OPTIMUM NUMBER OF DECKS FOR A SUPERLINEAR ETCH COST

Result

A stack of N layers is built as k = N/n equal decks of n layers each. Etching one deck costs a·n^m, with a > 0 and m > 1, and each deck adds a fixed cost c > 0. With n treated as continuous and N ≥ n*, the total cost is least at

n* = [c/((m − 1)a)]^(1/m), k* = N/n*.

The optimum deck height n* does not depend on N; the optimum number of decks k* is proportional to N.

Proof

The total cost is

T(n) = (N/n)(a·n^m + c) = N[a·n^(m−1) + c/n].

Its derivative is

dT/dn = (N/n²)[(m − 1)a·n^m − c].

The square bracket rises steadily with n, starting from −c at n = 0, and vanishes at n = n*. Hence T falls below n* and rises above it, so n* gives the least cost.

Question

A model cryogenic etch has m = 1.5. The stack has N = 400 layers, and the assumed costs are a = 1 and c = 500 cost units. The result gives n* = 100 layers per deck and k* = 4 decks. How do n* and k* respond if one parameter is changed and the others are kept?

(a) c is doubled.
(b) a is doubled.
(c) N is doubled.
(d) m is raised to 2.

Answer by reasoning

At the optimum, (m − 1)a·n^m = c.

(a) A larger c requires a larger left side: n* rises and k* falls.
(b) A larger a makes the left side too large at the old n*: n* falls and k* rises.
(c) N is absent from the balance: n* stays and k* doubles.
(d) Since the old n* exceeds 1, raising m increases both m − 1 and n^m there. The left side is too large, so n* falls and k* rises.

Answer by calculation

For m = 3/2 the result becomes n* = (2c/a)^(2/3).

(a) n* is multiplied by 2^(2/3) = 1.59, giving n* = 159 and k* = 2.52.
(b) n* is multiplied by 2^(−2/3) = 0.630, giving n* = 63.0 and k* = 6.35.
(c) n* = 100 as before, and k* = 8.
(d) Now n* = (c/a)^(1/2) = 22.4, which is 0.224 times the old value, and k* = 17.9.

Total cost T is plotted against deck height n for the original parameters, m = 1.5, N = 400, a = 1 and c = 500, and for each of the four changes made separately. The vertical line marks the original optimum, n* = 100. Doubling N raises the curve but leaves its minimum on this line, whereas doubling c moves the minimum to larger n, and doubling a or raising m moves it to smaller n.

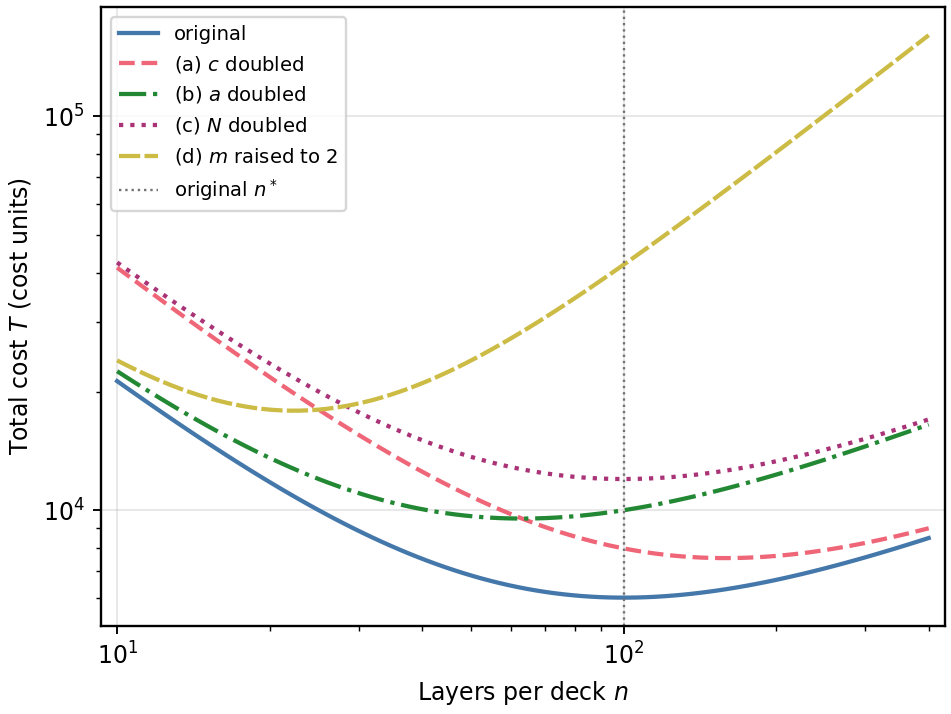

Whole decks in case (a)

The continuous optimum lies between 2 and 3 decks. The totals are:

2 decks of 200 layers: 7657 cost units
3 decks of 133, 133 and 134 layers: 7619 cost units
4 decks of 100 layers: 8000 cost units

Three decks cost least of these. For a fixed number of decks, convexity of n^m makes equal heights a lower bound on the cost. Since T rises away from n*, one deck costs more than two, and five or more cost more than four. Doubling c therefore lowers the best whole number of decks from 4 to 3.